# The X approximation in the ABX spectrum and its first correction

## 1. The spin system

Three spin-1/2 nuclei A, B and X with isotropic scalar couplings have the Hamiltonian, in frequency units,

$$H=\nu_A I_{Az}+\nu_B I_{Bz}+\nu_X I_{Xz}+J\,\mathbf I_A\cdot\mathbf I_B+a\,\mathbf I_A\cdot\mathbf I_X+b\,\mathbf I_B\cdot\mathbf I_X ,$$

where $J=J_{AB}\neq0$, $a=J_{AX}$ and $b=J_{BX}$. Product states are written in the order A, B, X, with $\alpha$ for $m=+1/2$ and $\beta$ for $m=-1/2$. We abbreviate

$$\bar\nu=\frac{\nu_A+\nu_B}{2},\quad \Delta=\nu_A-\nu_B,\quad \Omega=\nu_X-\bar\nu,\quad S=\frac{a+b}{2},\quad L=\frac{a-b}{2}.$$

A line joins two eigenstates whose total magnetic quantum numbers $M$ differ by one, and its frequency is the difference of their eigenvalues. We take linear response and the same population difference for all lines. The intensity is then $|\langle f|F^+|i\rangle|^2$, with $F^+=I_A^++I_B^++I_X^+$.

> **Predict.** Which terms of $H$ prevent the X spin from having a definite $m_X$? Write each scalar product with raising and lowering operators before reading on.

## 2. Where the assumption enters

Since $\mathbf I_A\cdot\mathbf I_X=I_{Az}I_{Xz}+\tfrac12(I_A^+I_X^-+I_A^-I_X^+)$, the terms that change $m_X$ are the flip-flop terms

$$V=\frac a2\,(I_A^+I_X^-+I_A^-I_X^+)+\frac b2\,(I_B^+I_X^-+I_B^-I_X^+).$$

The **X approximation** replaces $H$ by $H_0=H-V$, which commutes with $I_{Xz}$. Its premise is that $|\Omega|$ is large compared with $|a|$, $|b|$, $|J|$ and $|\Delta|$.

The full $H$ conserves $M$. The states $\alpha\alpha\alpha$ and $\beta\beta\beta$ are therefore eigenstates with or without $V$, with eigenvalues $\pm(\bar\nu+\nu_X/2)+J/4+S/2$. The other six states form two blocks. Use the basis $(\alpha\beta\alpha,\ \beta\alpha\alpha,\ \alpha\alpha\beta)$ for $M=+1/2$ and $(\alpha\beta\beta,\ \beta\alpha\beta,\ \beta\beta\alpha)$ for $M=-1/2$. The blocks are

$$H_\pm=\begin{pmatrix}h_\pm&v_\pm\\ v_\pm^{T}&e_\pm\end{pmatrix},\tag{1}$$

with

$$h_\pm=\left(\pm\frac{\nu_X}{2}-\frac J4\right)\mathbf 1+\frac12\begin{pmatrix}\Delta\pm L&J\\ J&-(\Delta\pm L)\end{pmatrix},$$

$$e_\pm=\pm\left(\bar\nu-\frac{\nu_X}{2}\right)+\frac J4-\frac S2,\qquad v_+=\frac12\begin{pmatrix}b\\ a\end{pmatrix},\qquad v_-=\frac12\begin{pmatrix}a\\ b\end{pmatrix}.$$

All of $V$ sits in the vectors $v_\pm$. The assumption enters at the step where they are set to zero, which reduces each cubic eigenvalue problem to a quadratic one.

> **Predict.** With $m_X$ fixed at $+1/2$ or $-1/2$, what do the couplings $a$ and $b$ do to spins A and B?

## 3. The spectrum under the assumption

They act as shifts. The pair sees the effective frequencies $\nu_A\pm a/2$ and $\nu_B\pm b/2$, and gives one ab subspectrum for each value of $m_X$. The eigenvalues of $h_\pm$ lie $D_\pm/2$ above and below $\pm\nu_X/2-J/4$, where

$$D_\pm=\sqrt{(\Delta\pm L)^2+J^2}.\tag{2}$$

The upper and lower eigenvectors are $(\cos\theta_\pm,\sin\theta_\pm)$ and $(-\sin\theta_\pm,\cos\theta_\pm)$, with $\cos2\theta_\pm=(\Delta\pm L)/D_\pm$ and $\sin2\theta_\pm=J/D_\pm$.

**AB part.** Transitions at fixed $m_X$ give two quartets, centred at $\bar\nu\pm S/2$. Each has two inner lines at a distance $(D_\pm-|J|)/2$ from its centre, with intensity $1+|J|/D_\pm$. Its two outer lines lie at a distance $(D_\pm+|J|)/2$, with intensity $1-|J|/D_\pm$.

**X part.** When X flips, the amplitude is the overlap of the AB states before and after. The overlap is 1 if the pair is in $\alpha\alpha$ or $\beta\beta$. Among the mixed states it is $\cos(\theta_+-\theta_-)$ for upper to upper or lower to lower, and $\pm\sin(\theta_+-\theta_-)$ otherwise. Three pairs of lines result, all centred at $\nu_X$:

| Separation of the pair | Intensity of each line |
|---|---|
| $2\lvert S\rvert=\lvert a+b\rvert$ | $1$ |
| $\lvert D_+-D_-\rvert$ | $1-w$ |
| $D_++D_-$ | $w$ |

Here

$$w=\sin^2(\theta_+-\theta_-)=\frac12\left(1-\frac{\Delta^2-L^2+J^2}{D_+D_-}\right).\tag{3}$$

Resolved and assigned lines supply $|S|$, $|J|$ and $D_\pm$, and so $|\Delta+L|$ and $|\Delta-L|$ by (2). These leave $|\Delta|$ and $|L|$ interchangeable, and $w$ decides between the two choices because it contains $\Delta^2-L^2$. The sign of $ab=S^2-L^2$ then gives the relative sign of $J_{AX}$ and $J_{BX}$.

> **Predict.** What is left of these fourteen lines when both $|\Delta|$ and $|L|$ are much smaller than $|J|$?

Expanding (2) and (3) gives

$$D_\pm\approx|J|+\frac{(\Delta\pm L)^2}{2|J|},\qquad D_+-D_-\approx\frac{2\Delta L}{|J|},\qquad w\approx\frac{L^2}{J^2}.$$

In each quartet the inner lines merge and the outer lines fade. The X pair of separation $D_++D_-$ fades too, and the pair of separation $|D_+-D_-|$ merges. In the limit the AB part is a doublet and the X part a 1:2:1 triplet, both with spacing $|S|$. This is **deceptive simplicity**: the spectrum shows the mean coupling even though $a\neq b$. The information on $L$ has moved into small splittings and weak lines.

## 4. Dropping the assumption

> **Predict.** The operator $V$ has no diagonal elements in the eigenbasis of $H_0$. With which power of $\Omega$ will it move the levels? Can it couple A to B?

Write an eigenvector of (1) as a two-component part $\psi$ and a third amplitude $\chi$. The eigenvalue equations are

$$h_\pm\psi+v_\pm\chi=E\psi,\qquad v_\pm^{T}\psi+e_\pm\chi=E\chi .$$

Solving the second for $\chi$ and inserting it into the first gives

$$\left[h_\pm+\frac{v_\pm v_\pm^{T}}{E-e_\pm}\right]\psi=E\psi .$$

For the two levels that come from $h_\pm$, the denominator is $\pm\Omega$ plus terms of the size of $J$, $\Delta$, $a$ and $b$. Hence $1/(E-e_\pm)=\pm1/\Omega+O(\Omega^{-2})$, and the first corrections to $h_\pm$ are

$$\delta h_+=\frac1{4\Omega}\begin{pmatrix}b^2&ab\\ ab&a^2\end{pmatrix},\qquad \delta h_-=-\frac1{4\Omega}\begin{pmatrix}a^2&ab\\ ab&b^2\end{pmatrix}.$$

The trace of each block does not contain $v_\pm$, so the third level moves by minus the trace of $\delta h_\pm$. With

$$\sigma=\frac{a^2+b^2}{4\Omega},\qquad \varepsilon=\frac{ab}{2\Omega},$$

that shift is $\mp\sigma$. All these matrix elements are reproduced by one operator:

$$H_{\rm eff}=H_0-\frac{a^2}{4\Omega}I_{Az}-\frac{b^2}{4\Omega}I_{Bz}+\sigma I_{Xz}+\varepsilon\,I_{Xz}\,(I_A^+I_B^-+I_A^-I_B^+).\tag{4}$$

The three shift terms push the X resonance and the AB resonances apart:

$$\nu_X'=\nu_X+\sigma,\qquad \bar\nu'=\bar\nu-\frac\sigma2,\qquad \Delta'=\Delta-\frac{SL}{\Omega}.$$

The last term of (4) does couple A to B. It describes two successive flip-flops through X, and its sign depends on $m_X$. It changes the off-diagonal element of $h_\pm$ from $J/2$ to $(J\pm\varepsilon)/2$, while the term $J\,I_{Az}I_{Bz}$ stays as it was. Through order $1/\Omega$, the line positions are therefore those of Section 3 with $\nu_X'$, $\bar\nu'$ and

$$D_\pm'=\sqrt{(\Delta'\pm L)^2+(J\pm\varepsilon)^2}\tag{5}$$

in place of $\nu_X$, $\bar\nu$ and $D_\pm$. The $S$ and $|J|$ that appear explicitly in those positions are unchanged.

> **Predict.** For $\Delta=L=0$ the X approximation gives a triplet whose two central components coincide. Do they still coincide?

They separate. Subtracting the squares in (5) gives

$$D_+'-D_-'=\frac{4(\Delta'L+J\varepsilon)}{D_+'+D_-'}.$$

For $\Delta=L=0$ and $|\varepsilon|<|J|$, the central line is split by $2|\varepsilon|=S^2/|\Omega|$. A split central line is thus no proof that $a\neq b$.

> **Predict.** The X lines at $\nu_X'\pm S$ had equal intensities. For $S>0$ and $\Omega>0$, which one gains?

These lines join $\alpha\alpha\alpha$ and $\beta\beta\beta$ to the third level of $H_+$ and $H_-$, respectively. For that level put $\chi=1$, so that $\psi=(E-h_\pm)^{-1}v_\pm\approx\mp v_\pm/\Omega$. The normalisation changes at order $\Omega^{-2}$. The transition amplitude is the sum of the three components, and the components of $v_\pm$ add up to $S$. The amplitude is therefore $1\mp S/\Omega$, and through order $1/\Omega$ the intensities are

$$\mathcal I(\nu_X'\pm S)=1\mp\frac{2S}{\Omega}.\tag{6}$$

The line nearer the AB part gains.

## 5. What an ABX analysis then returns

> **Predict.** Suppose the corrected line positions are analysed with the formulas of Section 3. Will a misfit expose the neglected term?

As long as $D_\pm'\ge|J|$, no misfit appears at this order, because the positions keep the ABX pattern. The analysis returns the right $|S|$ and $|J|$. It then inverts (2) instead of (5) and finds the apparent values

$$(\Delta\pm L)_{\rm app}^2=D_\pm'^2-J^2=(\Delta'\pm L)^2\pm2J\varepsilon+O(\Omega^{-2}).$$

Assume $|J\varepsilon|\ll(\Delta\pm L)^2$ and $|SL/\Omega|\ll|\Delta\pm L|$, and take the root with the sign of $\Delta\pm L$. Then

$$(\Delta\pm L)_{\rm app}\approx\Delta\pm L-\frac{SL}{\Omega}\pm\frac{J\varepsilon}{\Delta\pm L}.$$

Half the difference of these two expressions is the apparent $L$. The term $SL/\Omega$ cancels, which leaves

$$a_{\rm app}=a+\delta L,\qquad b_{\rm app}=b-\delta L,\qquad \delta L=\varepsilon\,\frac{J\Delta}{\Delta^2-L^2}=\frac{J\,ab\,\Delta}{2\Omega\,(\Delta^2-L^2)}.\tag{7}$$

The factor that multiplies $\varepsilon$ comes from the inversion. The slope of $D_\pm$ with respect to $\Delta\pm L$ is $(\Delta\pm L)/D_\pm$, which is small near deceptive simplicity. A small change in $D_\pm$ must then be explained by a much larger change in $\Delta\pm L$.

## 6. The size of the correction for three ring protons

The ring of 1,2,4-trichlorobenzene carries protons at positions 3, 5 and 6. We model them as an isolated three-spin system, with A at position 5, B at position 6 and X at position 3. All five parameters below are assumed round values, so the results belong to this model and are not data for the compound.

| Parameter | Assumed value |
|---|---|
| $J$ (ortho) | 8 Hz |
| $a$ (meta) | 2.5 Hz |
| $b$ (para) | 0.5 Hz |
| $\Delta$ | 2 Hz |
| $\Omega$ | 60 Hz |

They give $S=$ 1.5 Hz and $L=$ 1.0 Hz. The largest of the ratios assumed small in Section 2 is $J/\Omega=$ 0.13. In the X approximation $D_+=$ 8.544 Hz, $D_-=$ 8.062 Hz and $w=$ 0.014. The X part is thus a triplet with a split centre, flanked by two weak lines.

> **Predict.** Estimate $\sigma$ and $\varepsilon$. Will the error in the extracted couplings be smaller or larger than the displacements of the X lines?

The values are $\sigma=$ 0.0271 Hz and $\varepsilon=$ 0.0104 Hz. The table lists the X lines as offsets from $\nu_X$ in Hz. Its last column comes from numerical diagonalisation of the blocks (1).

| Line | X approximation | With first correction | Full Hamiltonian |
|---|---|---|---|
| $-(D_++D_-)/2$ | -8.3031 | -8.2699 | -8.2677 |
| $-S$ | -1.5000 | -1.4729 | -1.4734 |
| $-(D_+-D_-)/2$ | -0.2409 | -0.2210 | -0.2199 |
| $+(D_+-D_-)/2$ | 0.2409 | 0.2752 | 0.2752 |
| $+S$ | 1.5000 | 1.5271 | 1.5287 |
| $+(D_++D_-)/2$ | 8.3031 | 8.3240 | 8.3230 |

**Positions.** The X approximation misplaces these lines by up to 0.035 Hz. The first correction reduces the largest error to 0.0021 Hz, less than a tenth of that. The central splitting rises from 0.482 Hz to 0.496 Hz, against 0.495 Hz for the full Hamiltonian.

**Intensities.** Equation (6) gives 1.050 for the line at $\nu_X'-S$ and 0.950 for the line at $\nu_X'+S$. The full Hamiltonian gives 1.051 and 0.950. No choice of parameters in $H_0$ makes these two intensities unequal, so their difference reveals the neglected term.

**Extracted couplings.** The larger of the two ratios $|J\varepsilon|/(\Delta\pm L)^2$ is 0.083, and the larger of the ratios $|SL/\Omega|/|\Delta\pm L|$ is 0.025, so we use (7). It multiplies $\varepsilon$ by 5.3 and gives $\delta L=$ 0.056 Hz, which exceeds every displacement in the table. The apparent couplings are $a_{\rm app}=$ 2.556 Hz and $b_{\rm app}=$ 0.444 Hz. The para coupling comes out too small by 11 percent. The same ABX analysis applied to the line positions of the full Hamiltonian returns 2.555 Hz and 0.447 Hz.

The error $b-b_{\rm app}$ in the para coupling, found by analysing the line positions of the full Hamiltonian, closely follows $\delta L$ from (7) and exceeds the largest error of the X approximation in the X line positions at every offset plotted. Both errors fall as $1/\Omega$, whereas the largest position error left after the first correction falls as $1/\Omega^2$. Only $\Omega$ is varied about its model value of 60 Hz, with $J=$ 8 Hz, $a=$ 2.5 Hz, $b=$ 0.5 Hz and $\Delta=$ 2 Hz held fixed.

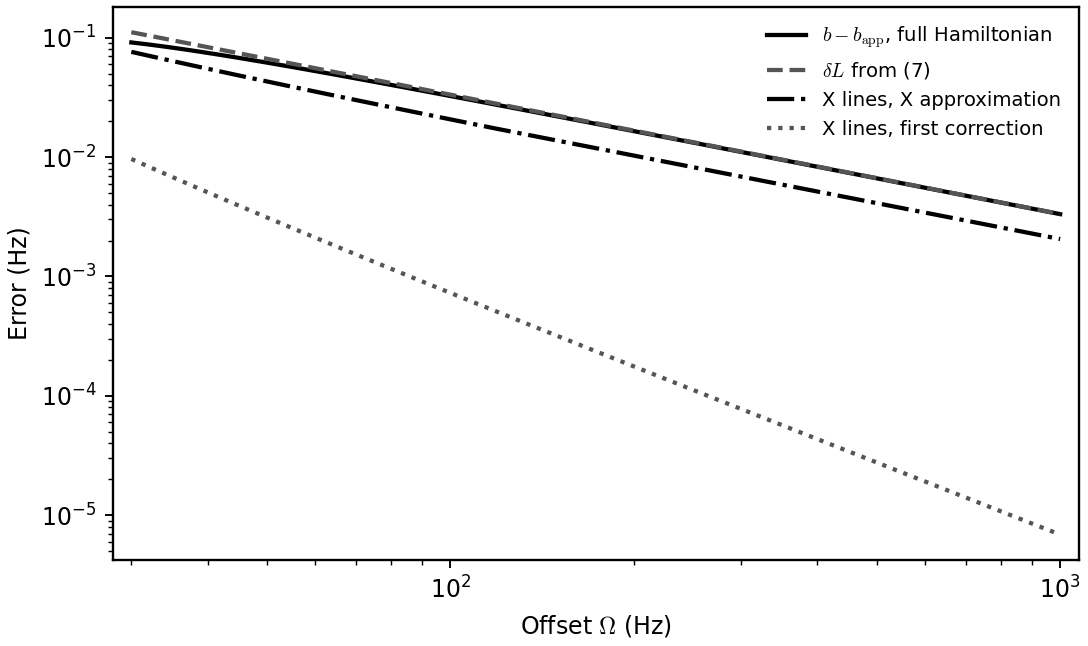

> **Predict.** What happens to $\delta L$ if $b=0$, if the sign of $J$ is reversed, or if the magnetic field is doubled?

For $b=0$ the path from A through X to B is broken. Then $\varepsilon=0$, and $\delta L$ vanishes at order $1/\Omega$.

Reversing $J$ leaves every position and intensity of Section 3 unchanged, but it reverses $\delta L$. Correcting an ABX analysis by (7) therefore requires a sign that the ABX spectrum does not supply.

With shifts proportional to the field and couplings independent of it, doubling the field doubles both $\Delta$ and $\Omega$. This halves $\sigma$ and $\varepsilon$, and it multiplies $\delta L$ by $(\Delta^2-L^2)/(4\Delta^2-L^2)$. In the model that factor is 0.20, and the error in each of the two couplings to X falls to 0.011 Hz.